\section*{Does the metal stay at one potential? A contact at high frequency}

\subsection*{The result and its hidden assumption}

A contact of length $d$ and width $W$ covers a semiconductor sheet of sheet resistance $R_s$. The interface has contact resistivity $\rho_c$ in parallel with a capacitance $c$ per area. With phasors $e^{i\omega t}$, its admittance per area is
\begin{equation}
y=\frac{1+i\omega\rho_c c}{\rho_c}.
\end{equation}
The model is linear, uniform across $W$, free of inductance, and neglects voltage drops across the sheet's thickness. Current $I_0$ enters the sheet at $x=0$ and leaves through a metal lead along the edge $x=d$.

Take the metal as equipotential first. Let $s(x)$ be the fraction of $I_0$ still in the sheet, and $u_0(x)$ the sheet voltage relative to the metal. Then
\begin{equation}
u_0'=-\frac{R_sI_0}{W}\,s,\qquad I_0s'=-Wy\,u_0,\qquad s(0)=1,\quad s(d)=0.
\end{equation}

\textbf{Predict.} What shape does $s(x)$ have?

Eliminating $u_0$ gives $s''=\kappa^2s$ with $\kappa=\sqrt{R_sy}$ and $\mathrm{Re}\,\kappa>0$, so
\begin{equation}
s=\frac{\sinh\kappa(d-x)}{\sinh\kappa d},\qquad
Z_0=\frac{u_0(0)}{I_0}=\frac1W\sqrt{\frac{R_s\rho_c}{1+i\omega\rho_cc}}\;\coth\kappa d .
\end{equation}
For an electrically long contact, $\mathrm{Re}\,\kappa d\gg1$, the hyperbolic cotangent tends to 1 and the phase is $-\tfrac12\arctan(\omega\rho_cc)$. When also $\omega\rho_cc\gg1$, the phase tends to $-45^\circ$ and $|Z_0|$ to $W^{-1}\sqrt{R_s/(\omega c)}$.

The equipotential metal entered through the equation for $u_0'$, which contains the sheet's voltage drop but none along the metal.

\subsection*{Drop the assumption}

Give the metal a sheet resistance $R_m$. Write $j(x)$ for the new fraction of current in the sheet and $u(x)$ for the new local voltage between sheet and metal.

\textbf{Predict.} Which current flows in the metal, and with what sign does its voltage drop enter $u'$?

The metal carries $(1-j)I_0$ toward the lead. Its potential falls along $x$, which raises $u$:
\begin{equation}
u'=-\frac{I_0}{W}\left[R_sj-R_m(1-j)\right],\qquad I_0j'=-Wy\,u,
\end{equation}
with $j(0)=1$ and $j(d)=0$. The impedance now includes the drop along the metal:
\begin{equation}
Z=\frac{u(0)}{I_0}+\frac{R_m}{W}\int_0^d(1-j)\,dx .
\end{equation}

To compare the two problems, differentiate $us-u_0j$. The terms $us'$ and $u_0j'$ both equal $-Wyuu_0/I_0$ and cancel, as do the terms in $R_s$. What remains is
\begin{equation}
(us-u_0j)'=\frac{I_0R_m}{W}(1-j)s .
\end{equation}

\textbf{Predict.} What do the boundary values give after integration from $0$ to $d$?

The bracket vanishes at $d$ and equals $u(0)-u_0(0)$ at $0$. Hence $u(0)=u_0(0)-(I_0R_m/W)\int_0^d(1-j)s\,dx$, and
\begin{equation}
Z=Z_0+\frac{R_m}{W}\int_0^d(1-j)(1-s)\,dx .
\end{equation}
This identity holds for any $R_m\ge0$ within the model. At $R_m=0$ the equations for $j$ become those for $s$, so $j=s+O(R_m)$. The first correction is therefore
\begin{equation}
\Delta Z=\frac{R_m}{W}\int_0^d(1-s)^2dx
=\frac{R_m}{W}\left[d-\frac2\kappa\tanh\frac{\kappa d}{2}+\frac{\coth\kappa d}{2\kappa}-\frac{d}{2\sinh^2\kappa d}\right].
\end{equation}
The square is a complex square, not a squared modulus.

\textbf{Check yourself.} For $|\kappa d|\to0$, $s\to1-x/d$. The integral gives $\Delta Z\to R_md/(3W)$.

\subsection*{What happens to the long contact?}

\textbf{Predict.} Is the correction simply the metal's resistance $R_md/W$?

For $\mathrm{Re}\,\kappa d\gg1$ the bracket becomes $d-3/(2\kappa)$, and
\begin{equation}
\Delta Z\simeq\frac{R_m}{W}\left(d-\frac{3}{2\kappa}\right),\qquad
\frac{\Delta Z}{Z_0}\simeq\frac{R_m}{R_s}\left(\kappa d-\frac32\right).
\end{equation}
The metal carries less than the full current near $x=0$, which accounts for the subtracted term. Since $\mathrm{Im}\,\kappa>0$ for $\omega>0$, the correction has a positive reactance although the metal is purely resistive. It moves the phase toward zero. For $\omega\rho_cc\gg1$ the relative correction grows as $\omega^{1/2}$, so to first order it slows the fall of $|Z|$.

\subsection*{Size at 10 MHz}

Consider a model of a Mo contact on indium-gallium-zinc oxide with $d=$ 100 $\mu$m and $W=$ 100 $\mu$m. The assumed parameters are $R_s=$ 10000 $\Omega$ and $R_m=$ 2 $\Omega$ per square, $\rho_c=$ 0.1 $\Omega\,$cm$^2$ and $c=$ 1 $\mu$F/cm$^2$.

They give $\omega\rho_cc=$ 6.28 and $\mathrm{Re}\,\kappa d=$ 6.07. The equipotential result is $|Z_0|=$ 1250 $\Omega$ with phase −40.5$^\circ$.

\textbf{Predict.} Will the metal change this by ten percent, one percent, or less?

The full bracket gives
\begin{itemize}
\item $\mathrm{Re}\,\Delta Z=$ 1.72 $\Omega$ and $\mathrm{Im}\,\Delta Z=$ 0.245 $\Omega$;
\item $|\Delta Z/Z_0|=$ 0.138 percent;
\item a phase shift of 0.0594$^\circ$.
\end{itemize}
The answer is less than one percent. For these assumed parameters, the equipotential metal is a sound simplification at that accuracy.

The longest contact reaches a one-percent correction at the lowest frequency. The curves show the first-order $|\Delta Z/Z_0|$ against frequency for three contact lengths, with $R_s=$ 10000 $\Omega$ and $R_m=$ 2 $\Omega$ per square, $\rho_c=$ 0.1 $\Omega\,$cm$^2$ and $c=$ 1 $\mu$F/cm$^2$ held fixed. Each is nearly flat well below $\omega\rho_cc=1$ and rises above it.

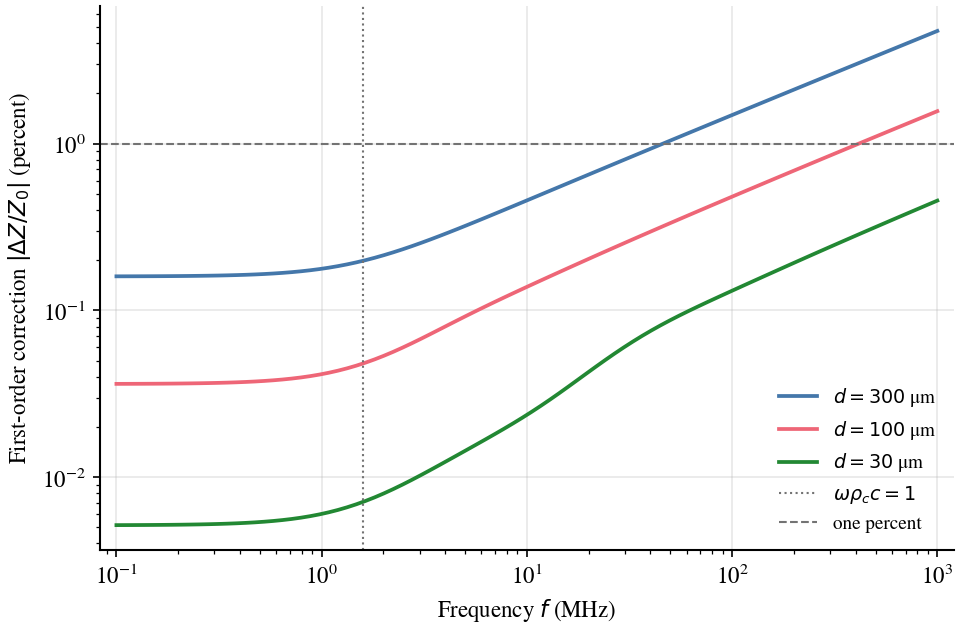

